# Small elliptical voids and the line-to-line permittivity

## 1. Premises and conventions

SI units; electrostatics. Charges and capacitances are per unit length of line.

- **P1, cell.** Two parallel lines run along $z$. Their facing sidewalls are the planes $x=\pm s/2$, of height $h$. The cell is the rectangle $|x|\le s/2$, $|y|\le h/2$. Nothing depends on $z$.
- **P2, boundaries.** The lines are ideal conductors, at potential $+V/2$ on the left and $-V/2$ on the right. No electric flux crosses the top and bottom, $y=\pm h/2$. The capacitance treated is thus the sidewall capacitance.
- **P3, media.** The dielectric is linear, isotropic and homogeneous, with relative permittivity $k>1$. The voids have relative permittivity 1. There is no free charge in the dielectric, in the voids or on their walls.
- **P4, voids.** The cell contains $n$ identical elliptical cylinders parallel to $z$. Each has semi-axis $a$ along $x$ (along the applied field) and semi-axis $b$ along $y$ (across it). "Tall and narrow" means $b\gg a$.
- **P5, dilution.** Both $a$ and $b$ are small compared with the distance from a void's centre to any other centre and to the cell boundary. "First order in $f$" refers to shrinking the voids at fixed number, centres and shape.

The area fraction of voids and the applied field are

$$f=\frac{n\pi ab}{sh},\qquad E_0=\frac{V}{s}.$$

Let $\kappa(x,y)$ be the local relative permittivity: $k$ in the solid, 1 in a void. With $\mathbf E=-\nabla\phi$, Gauss's law and P3 give $\nabla\cdot(\kappa\nabla\phi)=0$. Hence:

- $\phi$ obeys Laplace's equation within each medium;
- $\phi$ is continuous at a void wall;
- $\kappa\,\partial_\nu\phi$ is continuous at a void wall, where $\partial_\nu$ is the derivative along the wall normal.

**Definition.** Let $Q$ be the charge on the left sidewall and $C=Q/V$. The effective permittivity $k_{\rm eff}$ is that of the uniform filling with the same capacitance:

$$C=\varepsilon_0k_{\rm eff}\,\frac{h}{s}. \tag{1}$$

Without voids $\phi=-E_0x$ and $k_{\rm eff}=k$.

## 2. Capacitance from the field in the voids

This step uses P1–P3 and holds for voids of any shape and size.

Apply Gauss's law to the region between the left sidewall and a vertical plane at position $x$. No flux leaves through the top or bottom, and the region contains no free charge. The whole flux $Q$ therefore crosses the plane:

$$Q=\varepsilon_0\int_{-h/2}^{h/2}\kappa E_x\,dy\qquad\text{for each }x.$$

Integrate over $x$ across the gap. Write $\kappa=k$ throughout the cell and subtract $k-1$ inside the voids:

$$Qs=\varepsilon_0\left[k\int_{\rm cell}E_x\,dA-(k-1)\int_{\rm voids}E_x\,dA\right].$$

The first integral is fixed by the voltage. Since $\phi$ is continuous, $\int E_x\,dx=V$ along each horizontal line, whether or not it passes through a void. So

$$\int_{\rm cell}E_x\,dA=Vh=E_0\,sh.$$

The second integral is $f\,sh\,\langle E_x\rangle$, where $\langle E_x\rangle$ is the area average over the voids. By (1), $Qs=\varepsilon_0k_{\rm eff}E_0\,sh$. Divide by $\varepsilon_0E_0\,sh$:

$$k_{\rm eff}=k-f\,(k-1)\,\frac{\langle E_x\rangle}{E_0}. \tag{2}$$

At given $f$ and $k$, the shape acts through one quantity, the mean field in the voids.

## 3. One void in a uniform field

Take one void centred at the origin of an unbounded dielectric. Far from it the field tends to a uniform value $E_1$ along $x$. The potential to be found is $-E_1x$ plus a disturbance that vanishes at infinity.

### Mapping the ellipse to a circle

Put $\zeta=x+iy$ and introduce $w=\rho e^{i\theta}$ through

$$\zeta=w+\frac{m}{w},\qquad m=\frac{a^2-b^2}{4},\qquad R=\frac{a+b}{2}. \tag{3}$$

The parameter $m$ is positive for a flat void, zero for a circle and negative for a tall void. One calculation covers all three. The real and imaginary parts of (3) are

$$x=\left(\rho+\frac m\rho\right)\cos\theta,\qquad y=\left(\rho-\frac m\rho\right)\sin\theta.$$

Since $m/R=(a-b)/2$,

$$R+\frac mR=a,\qquad R-\frac mR=b.$$

The circle $\rho=R$ thus maps onto the void wall, $x=a\cos\theta$, $y=b\sin\theta$.

The map is one-to-one and conformal for $\rho\ge R$:

- Two distinct points $w_1$, $w_2$ with the same image would satisfy $w_1w_2=m$. This is impossible, because $|w_1w_2|\ge R^2$ while $|m|=R^2|a-b|/(a+b)<R^2$.
- By the same inequality, $d\zeta/dw=1-m/w^2$ has no zero there.

Also $\zeta\to w$ at large $\rho$, so the exterior of the circle maps onto the dielectric.

A conformal map preserves right angles. The lines of constant $\theta$ therefore meet the wall along its normal, and

$$\partial_\nu=\left|\frac{d\zeta}{dw}\right|^{-1}\partial_\rho .$$

The scale factor depends on the point of the wall and is the same for the inner and the outer potential. It cancels from the flux condition. On the wall,

$$x=a\cos\theta,\qquad \partial_\rho x=\left(1-\frac{m}{R^2}\right)\cos\theta=\frac bR\cos\theta. \tag{4}$$

### Trial potentials

By (4), the applied potential and its derivative in $\rho$ both vary as $\cos\theta$ on the wall. Try a uniform field inside and a decaying $\cos\theta$ term outside:

$$\phi_{\rm in}=-E_{\rm in}\,x,\qquad \phi_{\rm out}=-E_1x+\frac{D\cos\theta}{\rho}. \tag{5}$$

The inner potential is linear in $x$, hence harmonic. The outer one is $\mathrm{Re}\,(-E_1\zeta+D/w)$ with $D$ real. It is the real part of an analytic function of $\zeta$, hence harmonic, and it has the required behaviour at infinity. Two constants remain, $E_{\rm in}$ and $D$.

### Matching

Continuity of $\phi$ at $\rho=R$, after cancelling $\cos\theta$:

$$-E_{\rm in}\,a=-E_1a+\frac DR. \tag{6}$$

Continuity of $\kappa\,\partial_\rho\phi$, using (4) and cancelling $\cos\theta$:

$$-E_{\rm in}\frac bR=k\left(-E_1\frac bR-\frac{D}{R^2}\right). \tag{7}$$

The angle has dropped out of both conditions, so two constants satisfy them on the whole wall. By the uniqueness theorem of electrostatics (positive permittivities, disturbance vanishing at infinity), (5) is then the solution.

From (6), $D/R=a(E_1-E_{\rm in})$. Multiply (7) by $-R$ and insert this:

$$bE_{\rm in}=k\left[bE_1+a(E_1-E_{\rm in})\right].$$

Collect the terms in $E_{\rm in}$:

$$(ka+b)\,E_{\rm in}=k\,(a+b)\,E_1 .$$

Define the **field gain** $g=E_{\rm in}/E_1$ and the **depolarisation factor** $N=b/(a+b)$. Since $ka+b=k(a+b)-(k-1)b$,

$$g=\frac{k(a+b)}{ka+b}=\frac{k}{k-N(k-1)}. \tag{8}$$

The field in the void is uniform and parallel to the applied field. It depends on the ratio $b/a$ and is independent of the void's size.

The wall conditions also fix the field in the adjacent solid. At the ends $(0,\pm b)$ the field is tangential to the wall, so it equals $gE_1$ on both sides. At the flanks $(\pm a,0)$ it is normal to the wall, so it equals $gE_1/k$ in the solid.

### The disturbance outside

From (8), $1-g=-(k-1)b/(ka+b)$. Then $D=Ra(1-g)E_1$ becomes

$$D=-\lambda E_1,\qquad \lambda=\frac{ab\,(k-1)(a+b)}{2(ka+b)}=\frac{ab}{2}\,\frac{k-1}{k}\,g. \tag{9}$$

The coefficient $\lambda$ is positive and has the dimension of an area.

Inverting (3) at large distance gives $1/w=1/\zeta+m/\zeta^3+\dots$ The leading disturbance is therefore $\mathrm{Re}\,(D/\zeta)$, the potential of a line dipole. As $D$ and $E_1$ have opposite signs, the dipole points against the applied field. Its field at distance $d$ has magnitude $\lambda|E_1|/d^2$.

## 4. The dilute result

Each void lies in the applied field $E_0$ plus two further fields: the disturbances of the other voids, and the response of the cell boundary to all the disturbances.

The problem is linear, so under P5 both further fields are proportional to $\lambda$ at leading order. At fixed shape, (9) gives $\lambda\propto ab\propto f$. Each void therefore sees $E_1=E_0[1+O(f)]$, and

$$\langle E_x\rangle=gE_0\,[1+O(f)].$$

Equation (2) already carries one factor $f$. The correction to the field thus enters $k_{\rm eff}$ at order $f^2$. To first order in $f$, under P1–P5:

$$\boxed{\,k_{\rm eff}=k-f\,(k-1)\,g=k-\frac{f\,k\,(k-1)}{k-N(k-1)},\qquad N=\frac{b}{a+b}\,} \tag{10}$$

Write $\Delta k=k-k_{\rm eff}$ for the drop. By (1), the sidewall capacitance falls by the fraction $\Delta k/k$. So does its product with a fixed line resistance.

The void integral in Section 2 is a sum over voids. For dilute voids of several shapes, with area fractions $f_j$ and gains $g_j$, the drops therefore add: $\Delta k=(k-1)\sum_jf_jg_j$.

## 5. Effect of shape

### Aspect ratio at fixed area

Let $r=b/a$, so that $N=r/(1+r)$. Equation (8) becomes

$$g=\frac{k(1+r)}{k+r}=1+(k-1)\frac{r}{r+k},\qquad \frac{dg}{dr}=\frac{k(k-1)}{(k+r)^2}>0. \tag{11}$$

The gain rises monotonically from 1 to $k$ as $r$ goes from 0 to $\infty$. **At equal area, tall narrow voids lower the permittivity the most.**

| Shape | $N$ | $g$ | $\Delta k$ to first order |
|---|---|---|---|
| flat, $r\to0$ | $0$ | $1$ | $f(k-1)$ |
| circular, $r=1$ | $1/2$ | $2k/(k+1)$ | $2fk(k-1)/(k+1)$ |
| tall, $r\to\infty$ | $1$ | $k$ | $fk(k-1)$ |

The two extremes differ by the factor $k$. The circle has $g<2$ for any $k$.

By (11), the gain is halfway between its limits, $g=(1+k)/2$, at $r=k$. The aspect ratio of a seam is thus to be compared with $k$: approaching the tall limit requires $b\gg ka$.

The gain climbs from 1 for flat voids to a plateau at $k$ for tall ones, and the climb moves to larger aspect ratios as $k$ grows. The curves show (11) against $r$ on a logarithmic axis, for $k$ = 2, 4 and 7. They stay close together up to the circle, where all lie below 2, and spread widely only for tall voids.

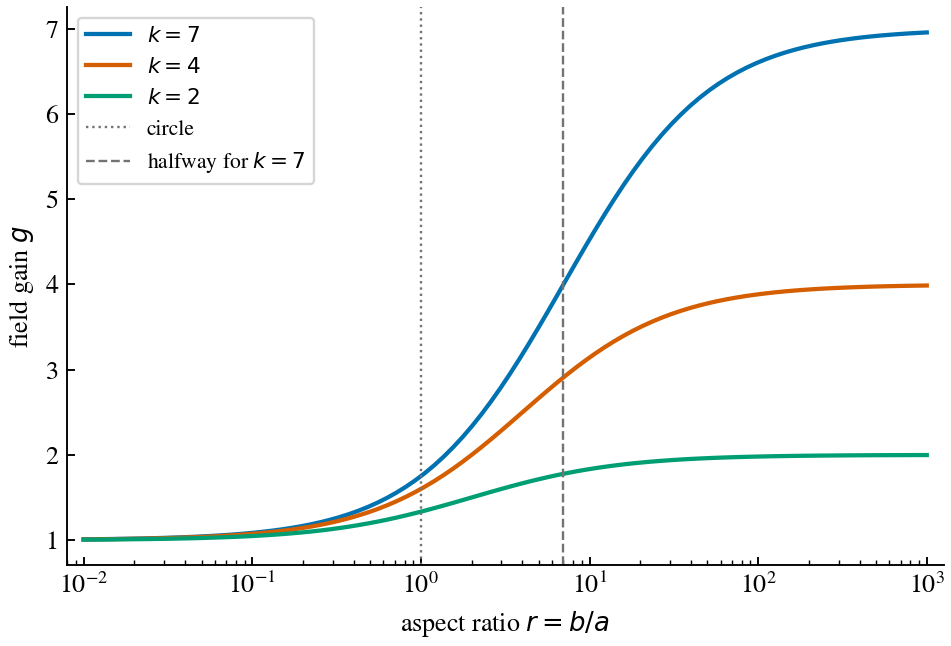

### The two limits as layered capacitors

*Flat limit.* Take an empty horizontal layer of thickness $fh$ that spans the gap. The field is tangential to its faces and equals $E_0$ in both media. Equation (2) gives

$$k_{\rm eff}=k-f(k-1)=(1-f)k+f .$$

This is the area-weighted mean, or two capacitors in parallel. It coincides with (10) at $N=0$.

*Tall limit.* Take an empty vertical layer of width $fs$ and full height. The field is normal to its faces, so the field in the solid is $E_{\rm in}/k$. The voltages add:

$$E_0=fE_{\rm in}+(1-f)\frac{E_{\rm in}}{k},\qquad\text{so}\qquad \frac{E_{\rm in}}{E_0}=\frac{k}{1+f(k-1)} .$$

Equation (2) gives

$$k_{\rm eff}=\frac{k}{1+f(k-1)}=k-fk(k-1)+O(f^2).$$

This is two capacitors in series. To first order it coincides with (10) at $N=1$.

### Width at fixed height

The ranking by aspect ratio, from (11), holds the area fixed. If instead $b$ is fixed and $a$ varies, $f$ varies too. From (8) and (10),

$$\Delta k=\frac{n\pi b\,k(k-1)}{sh}\;\frac{a(a+b)}{ka+b}.$$

The last factor has the derivative

$$\frac{\partial}{\partial a}\,\frac{a(a+b)}{ka+b}=\frac{ka^2+2ab+b^2}{(ka+b)^2}>0 .$$

Widening a seam of given height therefore lowers $k_{\rm eff}$ further: the added area outweighs the loss of gain. As $a\to0$, the drop vanishes in proportion to $a$.

### Orientation

For a field along the $b$ axis, exchange $a$ and $b$ in (8). The gain is

$$g_\perp=\frac{k(a+b)}{kb+a}.$$

Now tilt the void so that its $a$ axis makes an angle $\psi$ with $x$. Resolve the applied field along the two axes, multiply each component by its own gain, and project back on $x$:

$$\frac{\langle E_x\rangle}{E_0}=g\cos^2\psi+g_\perp\sin^2\psi. \tag{12}$$

This replaces $g$ in $\Delta k=f(k-1)g$. For $b>a$, the denominators satisfy $kb+a>ka+b$, so $g>g_\perp$. The drop is then greatest at $\psi=0$, with the long axis parallel to the sidewalls.

## 6. Leading correction from the cell boundary

Take one void ($n=1$) at the centre of the cell. Keep the leading terms allowed by P5, which defines the **dipole approximation**:

- at the boundary and beyond, the void's disturbance is represented by $\mathrm{Re}\,(D/\zeta)$;
- the field returned by the boundary is taken as uniform over the void, with its value at the centre.

### Images

The disturbance must vanish on the sidewalls, where $-E_0x$ already supplies the prescribed potentials. Its normal derivative must vanish at the top and bottom.

A dipole normal to a conducting plane has an image of the same sign. So has a dipole parallel to a plane of zero flux. Repeated reflection gives equal dipoles at $\zeta=ps+iqh$, for all integers $p$ and $q$.

Sum each horizontal row first, pairing $p$ with $-p$. The partial-fraction expansion of the cotangent gives

$$\sum_p\frac{1}{\zeta-ps}=\frac\pi s\cot\frac{\pi\zeta}{s}.$$

Use $\mathrm{Re}\cot(u+iv)=\sin2u/(\cosh2v-\cos2u)$ and add the rows:

$$\delta\phi=\frac{\pi D}{s}\sum_{q=-\infty}^{\infty}\frac{\sin(2\pi x/s)}{\cosh[2\pi(y-qh)/s]-\cos(2\pi x/s)}. \tag{13}$$

The terms decay exponentially with $|q|$, so the sum converges. It vanishes at $x=\pm s/2$. It is even in $y$ and has period $h$, so $\partial_y\delta\phi=0$ at $y=\pm h/2$. Both conditions of P2 hold.

### Local field

Expand (13) about the origin, to first order in the coordinates.

Row $q=0$ follows from $\cot u=1/u-u/3+\dots$ It gives the void's own term $\mathrm{Re}\,(D/\zeta)$ and the image term $-D\pi^2x/(3s^2)$.

For a row $q\ne0$, use $\cosh2v-1=2\sinh^2v$. It gives $D\pi^2x/[s^2\sinh^2(\pi qh/s)]$. Rows $q$ and $-q$ contribute equally.

The images together add the potential $-DSx$, with

$$S=\frac{\pi^2}{s^2}\left[\frac13-2\sum_{q=1}^{\infty}\frac{1}{\sinh^2(\pi qh/s)}\right]. \tag{14}$$

The void thus lies in the field $E_1=E_0+DS$. By (9), $D=-\lambda E_1$. Solving for $E_1$,

$$E_1=\frac{E_0}{1+\lambda S}.$$

Insert $\langle E_x\rangle=gE_1$ in (2):

$$k_{\rm eff}=k-\frac{f\,(k-1)\,g}{1+\lambda S}. \tag{15}$$

### The same result from the sidewall charge

On a sidewall, row $q$ of (13) produces the field

$$E_x=\frac{\pi^2D}{s^2}\,\frac{1}{\cosh^2[\pi(y-qh)/s]} .$$

Integrating all rows over the height $h$ is the same as integrating one row over all $y$. With $\int_{-\infty}^{\infty}dv/\cosh^2v=2$, the integral is $2\pi D/s$.

The charge on the left sidewall therefore changes by $2\pi\varepsilon_0kD/s$. By (1) and (9),

$$\Delta k=-\frac{2\pi kD}{E_0\,sh}=\frac{\pi ab}{sh}\,(k-1)\,g\,\frac{E_1}{E_0}.$$

This is (15) again, now obtained from the field outside the void.

### Size of the correction

The drop in (10) is $1+\lambda S$ times the drop in (15). Within the dipole approximation, the first-order result thus requires $|\lambda S|\ll1$.

The bracket in (14) equals 0.318 at $h=s$ and increases towards $1/3$ as $h/s$ grows. For $h\ge s$, therefore, $S>0$ and the boundary reduces the drop. For $h\gg s$,

$$\lambda S\to\frac{\pi^2}{6}\,\frac{ab}{s^2}\,\frac{k-1}{k}\,g=\frac\pi6\,\frac hs\,f\,\frac{k-1}{k}\,g .$$

In a deep gap, at given shape and $k$, the correction $\lambda S$ is proportional to the void's area relative to $s^2$. If $f$ is also given, it grows in proportion to $h/s$.

## 7. Illustration: a seam in SiN between W lines

**Model.** The W lines are ideal conductors, with spacing $s$ = 40 nm and height $h$ = 80 nm. The voltage between them is $V$ = 1 V. The SiN fill is a uniform dielectric with an assumed $k$ = 7. The seam is one empty, upright ellipse at the centre of the gap, with $a$ = 1 nm and $b$ = 10 nm. The results below are those of this model.

**First order.**

1. The area fraction is $f=\pi ab/(sh)$ = 0.982 %.
2. The depolarisation factor is $N$ = 0.909.
3. Equation (8) gives $g$ = 4.53. This exceeds the halfway value $(1+k)/2$, since $b/a>k$.
4. Equation (10) gives $\Delta k$ = 0.267, so $k_{\rm eff}$ = 6.733.

The drop is 64.7 % of the tall limit $fk(k-1)$ = 0.412. The area-weighted mean would give a drop of 0.0589.

**Boundary correction.** Equation (9) gives $\lambda$ = 19.4 nm², and (14) gives $Ss^2$ = 3.29. Hence $\lambda S$ = 0.0399. Equation (15) then gives $\Delta k$ = 0.257, so $k_{\rm eff}$ = 6.743.

**Same area, three shapes.**

| Void | $a$ (nm) | $b$ (nm) | $N$ | $g$ | $k_{\rm eff}$ from (10) | $\lambda S$ | $k_{\rm eff}$ from (15) |
|---|---|---|---|---|---|---|---|
| upright seam | 1 | 10 | 0.909 | 4.53 | 6.733 | 0.0399 | 6.743 |
| circle | 3.16 | 3.16 | 1/2 | 1.75 | 6.897 | 0.0154 | 6.898 |
| seam laid flat | 10 | 1 | 0.0909 | 1.08 | 6.936 | 0.00956 | 6.937 |

At first order the upright seam lowers the permittivity 2.59 times as much as the circle, and 4.18 times as much as the flat seam. The boundary correction leaves the ranking unchanged.

**Field and capacitance,** both with the boundary correction. The applied field is $E_0$ = 0.250 MV/cm. The field in the seam, and in the nitride at its two ends, is $gE_0/(1+\lambda S)$ = 1.09 MV/cm.

By (1), the sidewall capacitance falls from 124.0 pF/m to 119.4 pF/m. A seam occupying 0.982 % of the cross-section removes 3.67 % of the sidewall capacitance.